FREE OHMIC BROWNIAN PARTICLE: CROSSOVER FROM LINEAR TO LOGARITHMIC SPREADING

Problem

A particle of mass M moves on a line without a potential and is coupled to an Ohmic bath at temperature T. Find its equilibrium mean-square displacement

s(t) = ⟨[q(t) − q(0)]²⟩

and the form that s takes at times long compared with the velocity relaxation time. Obtain the diffusion constant and the law of spreading at T = 0. Apply the result to a domain wall with Gilbert damping in a magnetic nanowire.

Premises and conventions

P1. The bath consists of harmonic oscillators coupled to the particle by springs:

H = p²/(2M) + Σⱼ [pⱼ²/(2mⱼ) + ½ mⱼωⱼ² (xⱼ − q)²].   (1)

A common shift of q and all xⱼ leaves H unchanged, so the particle is free.

P2. The bath is Ohmic. Its frequencies form a continuum with the spectral density

J(ω) = (π/2) Σⱼ mⱼωⱼ³ δ(ω − ωⱼ) = ηω,   η = Mγ,   (2)

for ω > 0, with the upper cutoff sent to infinity. Here η is the friction coefficient and γ > 0 the velocity relaxation rate.

P3. At a time t₀ the density matrix is the product of a particle state with finite ⟨q²⟩ and ⟨p²⟩ and the thermal state, at temperature T, of the oscillators centred at xⱼ = 0. Equilibrium means the limit t₀ → −∞.

Operators are in the Heisenberg picture, a dot is a time derivative, and k is Boltzmann's constant. In s(t) we take t > 0. The susceptibility χ = χ′ + iχ″ is defined by the response q = χ(ω)f to a force f ∝ e^(−iωt). The diffusion constant D is the limit of s/(2t) for t → ∞. The digamma function is ψ, and γ_E = 0.5772 is Euler's constant.

Step 1. Elimination of the bath

The Heisenberg equations of (1) are

M q̈ = Σⱼ mⱼωⱼ² (xⱼ − q),   ẍⱼ + ωⱼ² xⱼ = ωⱼ² q.

The second is that of a driven oscillator. Its solution is

xⱼ(t) = xⱼ⁰(t) + ωⱼ ∫_{t₀}^t sin[ωⱼ(t − t′)] q(t′) dt′,

where the free motion is

xⱼ⁰(t) = xⱼ(t₀) cos[ωⱼ(t − t₀)] + [pⱼ(t₀)/(mⱼωⱼ)] sin[ωⱼ(t − t₀)].

An integration by parts gives

xⱼ(t) − q(t) = xⱼ⁰(t) − q(t₀) cos[ωⱼ(t − t₀)] − ∫_{t₀}^t cos[ωⱼ(t − t′)] q̇(t′) dt′.

Insert this in the equation for q:

M q̈(t) + ∫_{t₀}^t μ(t − t′) q̇(t′) dt′ = ξ(t) − μ(t − t₀) q(t₀),

with the random force ξ(t) = Σⱼ mⱼωⱼ² xⱼ⁰(t) and the memory kernel μ(t) = Σⱼ mⱼωⱼ² cos ωⱼt. By (2),

μ(t) = (2/π) ∫₀^∞ [J(ω)/ω] cos ωt dω = 2η δ(t).

This delta function is the limit of an even kernel, and the memory integral ends at its centre, so the integral collects half of its weight. The term containing q(t₀) is a kick at t₀, which changes the initial velocity. For t > t₀ we are left with the quantum Langevin equation

M q̈ + Mγ q̇ = ξ(t).   (3)

Step 2. Correlations of the random force

In the thermal state of P3 different oscillators are uncorrelated and have zero means. For each of them

⟨xⱼ²⟩ = ⟨pⱼ²⟩/(mⱼωⱼ)² = [ħ/(2mⱼωⱼ)] coth(ħωⱼ/2kT),   ⟨xⱼpⱼ + pⱼxⱼ⟩ = 0.

The symmetrised correlation of xⱼ⁰ at the times t and t′ is therefore ⟨xⱼ²⟩ cos[ωⱼ(t − t′)]. Multiply by (mⱼωⱼ²)², sum over j and use (2):

½⟨ξ(t)ξ(t′) + ξ(t′)ξ(t)⟩ = (ħ/π) ∫₀^∞ ηω coth(ħω/2kT) cos[ω(t − t′)] dω.   (4)

The right side depends on the time difference and does not contain t₀.

Step 3. The displacement as a frequency integral

By (3) the initial velocity decays as e^(−γ(t − t₀)) and drops out for t₀ → −∞. Then

q̇(t) = (1/M) ∫_{−∞}^t e^(−γ(t − t′)) ξ(t′) dt′.

A force e^(−iωt) in this formula produces the velocity e^(−iωt)/[M(γ − iω)]. Division by −iω gives the susceptibility:

χ(ω) = 1/(−Mω² − iMγω),   χ″(ω) = ηω|χ|² = γ/[Mω(ω² + γ²)].   (5)

The displacement is the integral of q̇ from 0 to t. It is thus linear in the force,

q(t) − q(0) = ∫ W(t′) ξ(t′) dt′,

with a real weight W. Putting e^(−iωt′) in place of ξ shows that

∫ W(t′) e^(−iωt′) dt′ = χ(ω)(e^(−iωt) − 1).

In the square of the displacement the product W(t′)W(t″) is symmetric in the two times. The commutator of the forces therefore cancels, and the mean is fixed by (4). The double time integral of W(t′)W(t″) cos[ω(t′ − t″)] is the squared modulus of the transform just found, which is 2|χ|²(1 − cos ωt). With ηω|χ|² = χ″ we obtain

s(t) = (2ħ/π) ∫₀^∞ χ″(ω) coth(ħω/2kT) (1 − cos ωt) dω.   (6)

This is the fluctuation–dissipation theorem for the displacement. The integrand tends to a finite value for ω → 0 and is bounded by a multiple of ω⁻³ for ω → ∞, so s(t) is finite.

For T > 0 introduce the first Matsubara frequency ν, a length ℓ and three pure numbers:

ν = 2πkT/ħ,   ℓ² = 2ħ/(πMγ),   a = γ/ν,   x = νt,   τ = γt = ax.

Since ħω/2kT = πω/ν, equations (5) and (6) become s = ℓ²F with

F = ∫₀^∞ [γ²/(ω² + γ²)] coth(πω/ν) (1 − cos ωt) dω/ω.   (7)

Step 4. Evaluation as a series

From here on Σ runs over n = 1, 2, 3, … unless a range is stated. The partial-fraction expansion of the hyperbolic cotangent reads

(1/ω) coth(πω/ν) = (ν/π) [1/ω² + 2 Σ 1/(ω² + n²ν²)].

Every term that it produces in (7) is non-negative, so the monotone convergence theorem allows integration term by term. With b = 0 or b = nν, each term is split by

γ²/[(ω² + γ²)(ω² + b²)] = [γ²/(γ² − b²)] [1/(ω² + b²) − 1/(ω² + γ²)].

One type of integral remains. For b > 0, closing the contour in the upper half-plane around the pole ω = ib gives πe^(−bt)/b for the integral of e^(iωt)/(ω² + b²) along the real axis. Take half of this for the half-axis and subtract it from its value at t = 0:

I(b) = ∫₀^∞ (1 − cos ωt)/(ω² + b²) dω = (π/2b)(1 − e^(−bt)),   I(0) = πt/2.   (8)

The value I(0) is the limit b → 0, again by monotone convergence.

The term with b = 0 contributes (ν/π)[I(0) − I(γ)] to F. The term with b = nν contributes (2ν/π)[a²/(a² − n²)][I(nν) − I(γ)]. Together they give

F = x/2 − (1 − e^(−τ))/(2a) + Σ [a²/(a² − n²)] [(1 − e^(−nx))/n − (1 − e^(−τ))/a].   (9)

If a is an integer, the term n = a is read as its limit, because the integral from which it came is continuous in a.

The first two terms of (9), multiplied by ℓ², equal

(2kT/Mγ) [t − (1 − e^(−γt))/γ].

They come from replacing coth(ħω/2kT) by 2kT/ħω and do not contain ħ. They are the classical displacement, and the sum in (9) is the quantum addition to it.

Step 5. Separation of the logarithm

Use the two identities

[a²/(a² − n²)] (1/n − 1/a) = a/[n(n + a)],

a²/[n(a² − n²)] = 1/n + n/(a² − n²).

They turn the nth term of (9) into

a/[n(n + a)] − e^(−nx)/n + (a e^(−τ) − n e^(−nx))/(a² − n²).

Each of the three parts has a convergent sum. The first is the series of the digamma function, and the second is that of the logarithm:

Σ a/[n(n + a)] = ψ(1 + a) + γ_E,   −Σ e^(−nx)/n = ln(1 − e^(−x)).

The logarithm combines with the term x/2 of (9), since

x/2 + ln(1 − e^(−x)) = ln[2 sinh(x/2)].

Hence, for every t > 0 and T > 0,

F = ln[2 sinh(x/2)] + K(a) + R,   (10)

with the time-independent part

K(a) = ψ(1 + a) + γ_E − 1/(2a)   (11)

and the remainder

R = e^(−τ)/(2a) + Σ (a e^(−τ) − n e^(−nx))/(a² − n²).   (12)

For non-integer a, the expansion π cot πa = 1/a + Σ 2a/(a² − n²) collects the terms in e^(−τ):

R = (π/2) cot(πa) e^(−τ) − Σ n e^(−nx)/(a² − n²).   (13)

Step 6. A bound on the remainder

To pass to T = 0 we need a bound on R that survives the limit a → ∞. Let τ ≥ 2, and put u = n/a and h(u) = u e^(−uτ). Because nx = uτ, the nth term of the sum in (12) is g(u)/a, where

g(u) = [h(1) − h(u)]/(1 − u²).

Divide the terms into three groups.

(i) u ≤ 1/2. Here 1/(1 − u²) ≤ 4/3, so |g| ≤ (4/3)(e^(−τ) + u e^(−uτ)). There are at most a/2 such terms, and their parts in e^(−τ) add up to at most (2/3)e^(−τ). The other parts are bounded by extending their sum to all n:

[4/(3a²)] Σ n e^(−nx) = 1/[3a² sinh²(x/2)] ≤ 4/(3τ²).

The last inequality uses sinh(x/2) ≥ x/2 and ax = τ.

(ii) 1/2 < u ≤ 2. By the mean value theorem g = h′(v)/(1 + u) for some v between u and 1. There vτ ≥ τ/2 ≥ 1, and ye^(−y) decreases for y ≥ 1, so

|h′(v)| = (vτ − 1)e^(−vτ) ≤ (τ/2)e^(−τ/2).

With 1 + u > 3/2 this gives |g| ≤ (τ/3)e^(−τ/2). There are at most 2a such terms, and they contribute at most (2τ/3)e^(−τ/2).

(iii) u > 2. Here 0 < h(u) < h(1) = e^(−τ) and u² − 1 > 3u²/4, so |g| ≤ 4a²e^(−τ)/(3n²). Let N be the smallest integer above 2a. Comparison with an integral shows that the sum of 1/n² over n ≥ N is at most 1/N² + 1/N ≤ 2/N < 1/a. This group contributes at most (4/3)e^(−τ).

Add the three groups and the first term of (12):

|R| ≤ 4/(3τ²) + (2τ/3)e^(−τ/2) + [2 + 1/(2a)]e^(−τ)   for τ ≥ 2.   (14)

At any fixed temperature R therefore vanishes for γt → ∞. It does so uniformly over all temperatures with a ≥ 1.

Result

Under P1 to P3, equation (10) with x/2 = πkTt/ħ gives

s(t) = [2ħ/(πMγ)] [ln sinh(πkTt/ħ) + ln 2 + K(a) + R],   a = ħγ/(2πkT),   (15)

where K is given by (11) and R obeys (14). For γt ≫ 1 the displacement is thus [2ħ/(πMγ)] ln sinh(πkTt/ħ) plus a term that is constant in time and depends on temperature.

Step 7. The two laws and the crossover

Define the thermal time t_T = ħ/(πkT), so that the argument of the sinh is y = t/t_T.

Long times at T > 0. For t ≫ t_T we have ln(2 sinh y) = y + ln(1 − e^(−2y)) → y. For γt ≫ 1 as well, R → 0. Since ℓ²/t_T = 2kT/(Mγ),

s(t) → 2Dt + ℓ²K(a),   D = kT/(Mγ).   (16)

This is the Einstein relation. Planck's constant has cancelled from the slope and remains in the offset.

Zero temperature. Let T → 0 at fixed t. The factor coth(ħω/2kT) decreases to 1, so by dominated convergence (7) tends to its value at T = 0. In (10), x → 0 and a → ∞ with ax = τ fixed. Then

ln[2 sinh(x/2)] − ln x → 0,   K(a) − ln a → γ_E,

the second because ψ(1 + a) − ln a → 0. The separately divergent terms ln x and ln a add up to ln τ, and

s(t) = [2ħ/(πMγ)] [ln(γt) + γ_E + R₀]   at T = 0.   (17)

The limit R₀ of R obeys (14) with the term 1/(2a) left out. For γt ≫ 1 the leading term is [2ħ/(πMγ)] ln(γt). The displacement grows without bound, while s/(2t) → 0, so that D = 0.

Crossover. Since 2y = τ/a, equation (10) can be rearranged as

F = ln(γt) + γ_E + ln[(sinh y)/y] + δ(a) + R,   (18)

δ(a) = ψ(1 + a) − 1/(2a) − ln a.

The asymptotic series of ψ gives δ = −1/(12a²) + O(a⁻⁴) for large a. For small y, ln[(sinh y)/y] = y²/6 + O(y⁴). The zero-temperature logarithm therefore also holds at T > 0 in the window

1/γ ≪ t ≪ t_T.

The ratio of the two ends of this window is γt_T = 2a = T*/T, where T* = ħγ/(πk). The window thus requires T ≪ T*. The slope of ln sinh y against ln t is y coth y. It equals 1 for y → 0 and approaches y for large y, so the change from logarithmic to linear spreading takes place at t of order t_T.

Step 8. A domain wall as an Ohmic particle

Take a uniform wire along z, without pinning, of cross-section A and saturation magnetisation Mₛ. Let Γ be the magnitude of the gyromagnetic ratio and α the Gilbert constant, taken to be independent of frequency and temperature. The unit vector of the magnetisation has the polar angle θ, measured from the wire axis, and the azimuth φ. We assume a rigid wall of fixed width Δ at the position q, with an azimuth that is uniform and small:

cos θ = −tanh[(z − q)/Δ],   φ = φ(t),   |φ| ≪ 1.

This profile has sin θ = sech[(z − q)/Δ], and hence

∂θ/∂z = (sin θ)/Δ,   ∫ sin²θ dz = 2Δ,   (d/dq) ∫ cos θ dz = 2.

The Landau–Lifshitz–Gilbert equation follows from the Lagrangian density −(Mₛ/Γ) φ̇ cos θ minus the energy density, together with the dissipation density (αMₛ/2Γ)(θ̇² + φ̇² sin²θ). The exchange and easy-axis energies of the rigid wall depend on neither q nor φ. The hard-axis energy density is taken as U sin²θ sin²φ with U > 0, and sin²φ is replaced by φ².

Integrate over the wire, using θ̇ = −(q̇/Δ) sin θ. Drop a total time derivative and add a force f on the wall. The Lagrangian L and the dissipation function P are then

L = Gφq̇ − ½κφ² + fq,   P = ½αG(q̇²/Δ + Δφ̇²),

with G = 2MₛA/Γ and κ = 4UΔA. The Euler–Lagrange equations with the friction forces −∂P/∂q̇ and −∂P/∂φ̇ are

Gφ̇ + (αG/Δ) q̇ = f,   Gq̇ = κφ + αGΔφ̇.   (19)

For the time dependence e^(−iωt) the second gives φ = −iωGq/(κ − iωαGΔ). Inserting this in the first yields

1/χ = −iηω − Mω²/(1 − iα²ω/γ),   (20)

where

η = αG/Δ,   M = G²/κ = Mₛ²A/(Γ²UΔ),   γ = η/M = 2αΓU/Mₛ.   (21)

The term α²ω/γ comes from the damping of φ. Without it, (20) is the susceptibility (5), and the wall is an Ohmic particle with the Döring mass M.

To find the effect of that term, put w = α²/(1 + α²) and γ₁ = γ/(1 + α²). The imaginary part of χ from (20) is

χ″ = [1/(ηω)] [(1 − w) γ₁²/(ω² + γ₁²) + w].   (22)

We assume that both friction forces come from baths at the temperature T. The wall is then a linear system in equilibrium, and the fluctuation–dissipation theorem (6) applies with (22). The constant w in the bracket makes that integral diverge logarithmically at high frequency. The model is therefore completed by an assumed cutoff Ω > γ, which replaces this constant by wΩ²/(ω² + Ω²).

Now s/ℓ² is the sum of two integrals of the form (7), with the rates γ₁ and Ω and the weights 1 − w and w, and with ℓ² = 2ħ/(πη) as before. The weights add up to 1. For γ₁t ≫ 1 the term in ln sinh and the diffusion constant D = kT/η are thus unchanged, and K(a) is shifted by

δK = (1 − w) K(γ₁/ν) + w K(Ω/ν) − K(γ/ν).   (23)

Numerical illustration

A model soft-magnetic wire stands in for a permalloy nanowire. All its parameters are assumed, and the results are those of the model:

cross-section A = 20 nm × 5 nm
wall width Δ = 10 nm
magnetisation Mₛ = 8.0 × 10⁵ A/m
hard-axis energy density U = 2.0 × 10⁵ J/m³
Gilbert constant α = 0.01
gyromagnetic ratio Γ = 2 μ_B/ħ, with μ_B the Bohr magneton
cutoff Ω = 1.0 × 10¹² s⁻¹

Equations (21) give

M = 1.03 × 10⁻²⁴ kg,   η = 9.10 × 10⁻¹⁶ kg/s,   γ = 8.79 × 10⁸ s⁻¹.

The relaxation time is 1/γ = 1.14 ns, the scale of the displacement is ℓ² = 0.0738 nm², and T* = 2.14 mK.

Choose T = 0.1 mK, which is below T*. Then

a = 10.69,   K(a) = 2.946,   t_T = 24.3 ns,   D = 1.52 × 10⁻¹² m²/s.

The damping of φ shifts K by δK = 6.0 × 10⁻⁴, which is less than a thousandth of K. The table is computed for the Ohmic particle with the parameters (21), without this shift. It lists s in nm² in four forms: the full expression (10) with R from (13); the crossover formula (15) with R omitted; the logarithm (17) with R₀ omitted; and the linear term 2Dt.

t (ns) ; γt ; full ; crossover ; logarithm ; 2Dt
2 ; 1.76 ; 0.07291 ; 0.08430 ; 0.08427 ; 0.006071
5 ; 4.40 ; 0.1476 ; 0.1524 ; 0.1519 ; 0.01518
10 ; 8.79 ; 0.2041 ; 0.2051 ; 0.2030 ; 0.03035
25 ; 22.0 ; 0.2831 ; 0.2832 ; 0.2707 ; 0.07588
100 ; 87.9 ; 0.5209 ; 0.5209 ; 0.3730 ; 0.3035
1000 ; 879 ; 3.253 ; 3.253 ; 0.5429 ; 3.035

In the rows from t = 10 ns on, the crossover formula agrees with the full expression to better than 1 %. The time 10 ns lies between 1/γ and t_T. There the zero-temperature logarithm differs from the full value by 0.49 %, while 2Dt amounts to 15 % of it. At t = 1000 ns, beyond t_T, the term 2Dt supplies 93 % of the mean-square displacement of the wall, and the rest is the offset ℓ²K = 0.217 nm² of (16).

The full displacement runs close to the zero-temperature logarithm between 1/γ and t_T, rises above it near t_T = 24.3 ns and then approaches the line 2Dt. The figure shows the four forms of the table against t on logarithmic axes, for the model wall at T = 0.1 mK, where a = 10.69. The crossover formula follows the full curve through both regimes and departs from it only in the first few relaxation times, where R still matters.

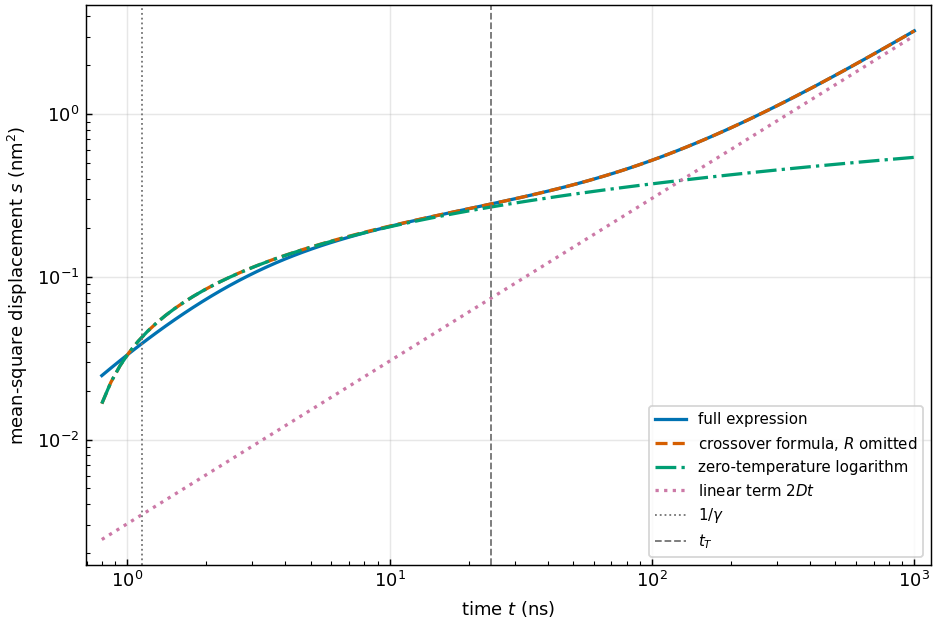

